# Plancherel–Rotach asymptotics of Hermite functions

## Conventions and result

The Hermite polynomials and the Hermite functions are defined by

$$e^{2xz-z^2}=\sum_{n=0}^\infty H_n(x)\frac{z^n}{n!},\qquad \psi_n(x)=\frac{e^{-x^2/2}H_n(x)}{(2^n\,n!\,\sqrt\pi)^{1/2}}.$$

We write $N=2n+1$ and $y=x/\sqrt N$. The function $\psi_n$ has parity $(-1)^n$, is positive at large $x$, satisfies $\int_{-\infty}^\infty\psi_n^2\,dx=1$ and solves

$$\psi_n''+(N-x^2)\psi_n=0,$$

with turning points at $y=\pm1$. The Airy function $\mathrm{Ai}$ is the standard decaying solution of $\mathrm{Ai}''(t)=t\,\mathrm{Ai}(t)$. Its largest zero is $a_1$ = −2.3381. We derive three statements for $n\to\infty$.

**Oscillatory region.** Let $x=\sqrt N\cos\varphi$ with $\epsilon\le\varphi\le\pi-\epsilon$ and $\epsilon>0$ fixed. Then

$$\psi_n(x)=\sqrt{\frac{2}{\pi\sin\varphi}}\;N^{-1/4}\left[\cos\left(S-\frac\pi4\right)+o(1)\right],\qquad S=\frac N4(2\varphi-\sin2\varphi).\tag{1}$$

Since $N^{-1/4}=(2n)^{-1/4}[1+O(1/n)]$, the leading term can also be written

$$\frac{2^{1/4}}{\pi^{1/2}\,n^{1/4}\,(\sin\varphi)^{1/2}}\,\sin\left[\left(\frac n2+\frac14\right)(\sin2\varphi-2\varphi)+\frac{3\pi}4\right].$$

**Edge.** Let $x=\sqrt N+2^{-1/3}N^{-1/6}\,t$ with $t$ bounded. Then

$$\psi_n(x)=2^{1/3}N^{-1/12}\left[\mathrm{Ai}(t)+o(1)\right].\tag{2}$$

**Largest zero.** With $c=-2^{-1/3}a_1$ = 1.856,

$$x_{\max}=\sqrt N-c\,N^{-1/6}+o(N^{-1/6}).\tag{3}$$

## Route 1: mapping the differential equation onto Airy's equation

### Change of variables

By parity it suffices to treat $y\ge0$. In this section primes mean $d/dy$, and the equation reads $\psi_n''=N^2(y^2-1)\psi_n$. Define an increasing function $\zeta(y)$ by

$$\zeta\,\zeta'^2=y^2-1,\qquad \zeta(1)=0.$$

For $y>1$ this gives $\frac23\zeta^{3/2}=\int_1^y\sqrt{u^2-1}\,du$. For $y=\cos\varphi<1$ it gives

$$\frac23(-\zeta)^{3/2}=\int_y^1\sqrt{1-u^2}\,du=\frac{2\varphi-\sin2\varphi}{4}=\frac SN.\tag{4}$$

Because the zero of $y^2-1$ at $y=1$ is simple, $\zeta$ is analytic there, and $\zeta'>0$ for all $y\ge0$. Insert $\zeta=\alpha d\,(1+\beta d+\dots)$ with $d=y-1$ into the defining equation. This gives $\alpha^3d\,(1+5\beta d+\dots)=2d+d^2$, so

$$\zeta=2^{1/3}d\left[1+\frac d{10}+O(d^2)\right].\tag{5}$$

Now put $\psi_n=g\,W(\zeta)$ with $g=\zeta'^{-1/2}$. The coefficient $2g'\zeta'+g\zeta''$ of $dW/d\zeta$ vanishes, which leaves

$$\frac{d^2W}{d\zeta^2}=\left[N^2\zeta+h(\zeta)\right]W,\qquad h=-g^3g''.$$

The function $h$ is continuous and independent of $N$. At large $y$ we have $\zeta\propto y^{4/3}$ and $g\propto y^{-1/6}$ to leading order, so $h=O(\zeta^{-2})$. Hence $\int|h|\,|\zeta|^{-1/2}d\zeta$ converges over the range $y\ge0$.

These are the conditions of Olver's error bound for a simple turning point. It states that the decaying solution is a multiple of

$$W_0=\mathrm{Ai}(\eta)+O(1/N)\,E(\eta),\qquad \eta=N^{2/3}\zeta,$$

uniformly in the range, where $E=\mathrm{Ai}(\eta)$ for $\eta\ge0$ and $E=(1-\eta)^{-1/4}$ for $\eta<0$. Any independent solution grows at infinity and cannot be normalised. Therefore

$$\psi_n=C\,\zeta'^{-1/2}\,W_0,\tag{6}$$

with $C>0$ because $\psi_n$ is positive at large $x$.

### Normalisation

For large positive $\eta$, $\mathrm{Ai}(\eta)$ falls off as $\eta^{-1/4}\exp(-\frac23\eta^{3/2})$. For large negative $\eta$,

$$\mathrm{Ai}(\eta)=\pi^{-1/2}|\eta|^{-1/4}\left[\cos\left(\tfrac23|\eta|^{3/2}-\frac\pi4\right)+O(|\eta|^{-3/2})\right],\tag{7}$$

and by (4) the phase $\frac23|\eta|^{3/2}$ equals $S$. Using parity, $dx=\sqrt N\,dy$ and $\zeta'|\zeta|^{1/2}=|1-y^2|^{1/2}$, the unit norm becomes

$$1=2C^2N^{1/6}\int_0^\infty\frac{|\eta|^{1/2}\,W_0^2}{|1-y^2|^{1/2}}\,dy.$$

The numerator is bounded uniformly in $N$, and the singularity at $y=1$ is integrable. For $y>1$ the numerator is at most a constant times $\exp(-\frac43N\zeta^{3/2})$, so this part tends to zero by dominated convergence.

For $y<1$, (7) shows that the numerator differs from $\pi^{-1}\cos^2(S-\pi/4)=(1+\sin2S)/2\pi$ by a term that tends to zero. The contribution of $\sin2S$ vanishes in the limit by the Riemann–Lebesgue lemma. The integral thus tends to

$$\frac1{2\pi}\int_0^1\frac{dy}{\sqrt{1-y^2}}=\frac14,$$

and $C=\sqrt2\,N^{-1/12}[1+o(1)]$.

### The three statements

For $\epsilon\le\varphi\le\pi/2$, insert (7) into (6). Since $\zeta'^{-1/2}|\eta|^{-1/4}=N^{-1/6}(\sin\varphi)^{-1/2}$, the result is (1). The relation $S(\pi-\varphi)=N\pi/2-S(\varphi)$ shows that the cosine in (1) has parity $(-1)^n$, so (1) extends to $\varphi\le\pi-\epsilon$.

At the edge, $d=2^{-1/3}N^{-2/3}t$. Equation (5) gives $\eta=t+O(N^{-2/3})$ and $\zeta'^{-1/2}\to2^{-1/6}$. Then (6) becomes (2), because $\sqrt2\cdot2^{-1/6}=2^{1/3}$.

The Airy function is positive for $\eta>a_1$ and has a simple zero at $a_1$. The error bound therefore puts the largest zero of $W_0$ at $\eta=a_1+O(1/N)$. There $\delta=2^{-1/3}\zeta$ equals $-cN^{-2/3}+O(N^{-5/3})$. Inverting (5) gives $d=\delta-\delta^2/10+O(\delta^3)$, and $x=\sqrt N(1+d)$ yields

$$x_{\max}=\sqrt N-c\,N^{-1/6}-\frac{c^2}{10}N^{-5/6}+O(N^{-7/6}),\tag{8}$$

which contains (3).

## Route 2: saddle points of the generating function

### An integral over a circle

Cauchy's formula extracts $H_n$ from the generating function. On the circle $z=\frac12\sqrt N\,e^{i\theta}$ it reads

$$H_n(x)=\frac{n!}{2\pi}\int_{-\pi}^{\pi}e^{2xz-z^2}z^{-n}\,d\theta.$$

Multiply by the factors in the definition of $\psi_n$ and use $n=(N-1)/2$ in the phase:

$$\psi_n=\frac{K}{2\pi}\int_{-\pi}^{\pi}e^{NF(\theta)+i\theta/2}\,d\theta,\tag{9}$$

$$F=ye^{i\theta}-\frac{e^{2i\theta}}4-\frac{i\theta}2-\frac{y^2}2-\frac14,\qquad K=\pi^{-1/4}\sqrt{n!}\,\left(\frac2N\right)^{n/2}e^{N/4}.$$

Stirling's formula in the form $n!=\sqrt{2\pi}\,(N/2)^{N/2}e^{-N/2}[1+O(1/N)]$ gives

$$K=N^{1/4}[1+O(1/N)].$$

In this section primes mean $d/d\theta$. The derivative of $F$, and its real part for real $\theta$, are

$$F'=ie^{i\theta}(y-\cos\theta),\qquad \operatorname{Re}F=-\tfrac12(y-\cos\theta)^2.$$

### Two separate saddles

For $y=\cos\varphi$ the saddles lie at $\theta=\pm\varphi$. They are also the maxima of $\operatorname{Re}F$ on the path, so the path needs no deformation. Outside fixed neighbourhoods of the saddles the integrand is exponentially small in $N$.

The integrand at $-\theta$ is the complex conjugate of that at $\theta$. We therefore take twice the real part of the contribution from $\theta=\varphi$, where

$$NF(\varphi)=-iS,\qquad -F''(\varphi)=\sin\varphi\;e^{i(\varphi-\pi/2)}.$$

The real part of $-F''(\varphi)$ is $\sin^2\varphi>0$. The Gaussian integral over $\theta-\varphi$ thus converges and takes the principal square root:

$$e^{-iS+i\varphi/2}\sqrt{\frac{2\pi}{-NF''(\varphi)}}=\sqrt{\frac{2\pi}{N\sin\varphi}}\;e^{-i(S-\pi/4)}.$$

The corrections of relative order $N^{-1/2}$ are odd in $\theta-\varphi$ and integrate to zero, so the relative error is $O(1/N)$. Multiplying the real part by $K/\pi$ gives (1), with $O(1/N)$ in place of $o(1)$.

### Two merging saddles

At $y=1$ the saddles merge at $\theta=0$. Let $F_1$ denote $F$ at $y=1$. Then

$$F=F_1+(y-1)(e^{i\theta}-1)-\tfrac12(y-1)^2,\qquad F_1=\frac{i\theta^3}6-\frac{\theta^4}8+O(\theta^5).$$

Put $q=(2/N)^{1/3}$ and $\theta=qs$. The edge variable of (2) corresponds to $y=1+q^2t/2$, and for fixed $s$

$$NF=i\left(ts+\frac{s^3}3\right)+O(q).$$

The integrand of (9) is entire in $\theta$, so we may deform the path near the origin. Let it come in along the ray $\arg\theta=5\pi/6$ and leave along $\arg\theta=\pi/6$, joined to the real axis by arcs of small fixed radius.

The expansion of $F_1$ shows that $\operatorname{Re}F_1<0$ on the arcs, and the formula for $\operatorname{Re}F$ shows the same on the remaining real segments. Since $N(y-1)=O(N^{1/3})$, these parts are exponentially small. On the rays the integrand is bounded by a constant times $\exp(-|s|^3/6+B|s|)$, with $B$ fixed for bounded $t$. Dominated convergence then gives, uniformly for bounded $t$,

$$\frac{\psi_n}{Kq}\to\frac1{2\pi}\int_{\infty e^{5\pi i/6}}^{\infty e^{i\pi/6}}e^{i(ts+s^3/3)}\,ds=\mathrm{Ai}(t).$$

The last equality is Airy's integral. Since $Kq=2^{1/3}N^{-1/12}[1+O(1/N)]$, this is (2).

### The largest zero

By (2), $\psi_n$ has a zero whose $t$ tends to $a_1$. To identify it as the largest, we must exclude zeros beyond the range of bounded $t$. Differentiating the generating function in $z$ gives $H_{k+1}=2xH_k-2kH_{k-1}$, that is,

$$x\psi_k=\sqrt{\frac{k+1}2}\,\psi_{k+1}+\sqrt{\frac k2}\,\psi_{k-1}.$$

The zeros of $\psi_n$ are therefore the eigenvalues of the symmetric $n\times n$ Jacobi matrix $J$ whose nonzero entries are $J_{k-1,k}=J_{k,k-1}=\sqrt{k/2}$, $k=1,\dots,n-1$. The eigenvectors are $(\psi_0,\dots,\psi_{n-1})$.

Gershgorin's theorem bounds the eigenvalues by $\sqrt{2(n-1)}<\sqrt N$, so no zero has $t\ge0$. On $a_1<t\le0$ the Airy function is positive, and uniform convergence excludes zeros from every closed subinterval once $n$ is large. The largest zero thus has $t\to a_1$, which is (3).

## What each route assumes

Both routes take $n\to\infty$, with $\varphi$ kept away from $0$ and $\pi$ in (1) and with $t$ bounded in (2).

The restrictions on $\varphi$ and $t$ divide the range between the two forms, as the plot of (1) and (2) against $y$ shows for $n$ = 20, with $\psi_n$ from its definition as points. Form (1) follows the points from the axis into the outermost lobe but rises away from them near the turning point $y=1$, where it diverges. Form (2) follows them through that lobe and the largest zero at $y$ = 0.841, and drifts out of phase further inside.

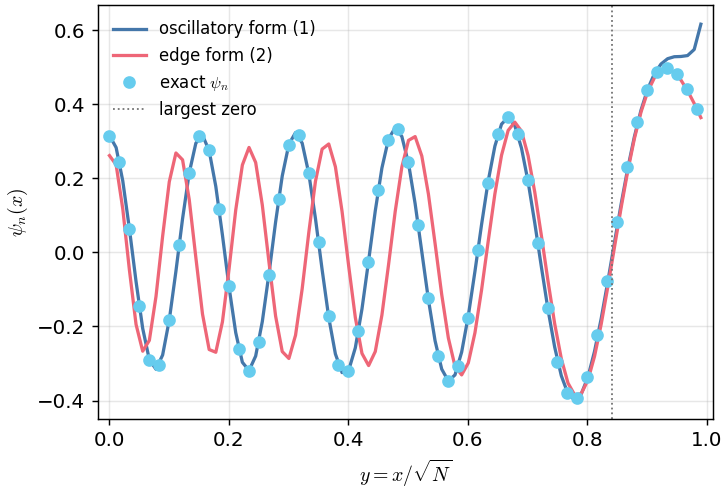

**Route 1** starts from the differential equation, the parity, the sign at large $x$ and the unit norm. It needs a single simple turning point on $y\ge0$ and a convergent integral of $|h|\,|\zeta|^{-1/2}$. The phase $\pi/4$ comes from the Airy asymptotics (7), and the amplitude comes from the norm. It uses neither the generating function nor Stirling's formula. It delivers one formula, (6), for the whole half-line, with $C$ fixed to relative error $o(1)$. The zeros do not depend on $C$, so (8) is unaffected by that error.

**Route 2** starts from the generating function and the prefactor in the definition of $\psi_n$. It needs integer $n$ for Cauchy's formula, nondegenerate saddles for (1), and Airy's integral for (2). The phase $\pi/4$ comes from the Gaussian integral, and the amplitude comes from Stirling's formula. It uses neither the differential equation nor the norm integral. It delivers the error $O(1/N)$ in (1), treats the two regions separately, and needs the bound on the spectrum of $J$ for (3).

## Numbers and a model resonator

The first table compares the largest eigenvalue of $J$ with (3) and (8), remainders dropped.

| $n$ | $x_{\max}$ from $J$ | Eq. (3) | Eq. (8) |
|---|---|---|---|
| 10 | 3.4362 | 3.4653 | 3.4381 |
| 20 | 5.3875 | 5.4038 | 5.3882 |
| 40 | 8.0988 | 8.1078 | 8.0990 |

The second compares $\psi_n$ from its definition with (1) at $\varphi=\pi/3$ and with (2) at $t=0$.

| $n$ | $\psi_n(\sqrt N/2)$ | Eq. (1) | $\psi_n(\sqrt N)$ | Eq. (2) |
|---|---|---|---|---|
| 10 | 0.3237 | 0.3261 | 0.3472 | 0.3471 |
| 20 | 0.2443 | 0.2454 | 0.3283 | 0.3283 |
| 40 | 0.1432 | 0.1438 | 0.3102 | 0.3101 |

We model a Nd:YAG resonator as a stable paraxial cavity with a uniform medium and no apertures. In the waist plane, the field of a Hermite–Gauss mode along a transverse coordinate $X$ is proportional to $\psi_n(\sqrt2X/w_0)$. Here $w_0$ is the $1/e^2$ intensity radius of the fundamental mode. Take an assumed $w_0$ = 0.3 mm and the order $n$ = 40. The model then gives, to the orders kept in (1)–(3):

- The turning point lies at $X=w_0\sqrt{N/2}$ = 1.91 mm.
- By (3), the outermost dark line lies at $X=w_0x_{\max}/\sqrt2$ = 1.72 mm.
- By (4), $|dS/dx|=\sqrt{N-x^2}$, so dark lines near the axis are spaced by $\pi w_0/\sqrt{2N}$ = 0.0740 mm.
- By (2), the outermost bright lobe peaks at the largest zero of $\mathrm{Ai}'$, $a_1'$ = −1.019, which corresponds to $X$ = 1.83 mm.

Dividing the square of (2) at that peak by the squared amplitude of (1) on the axis gives the intensity ratio of the outermost lobe to the central one, $2^{-1/3}\pi\,\mathrm{Ai}(a_1')^2N^{1/3}$. For this mode it is 3.10.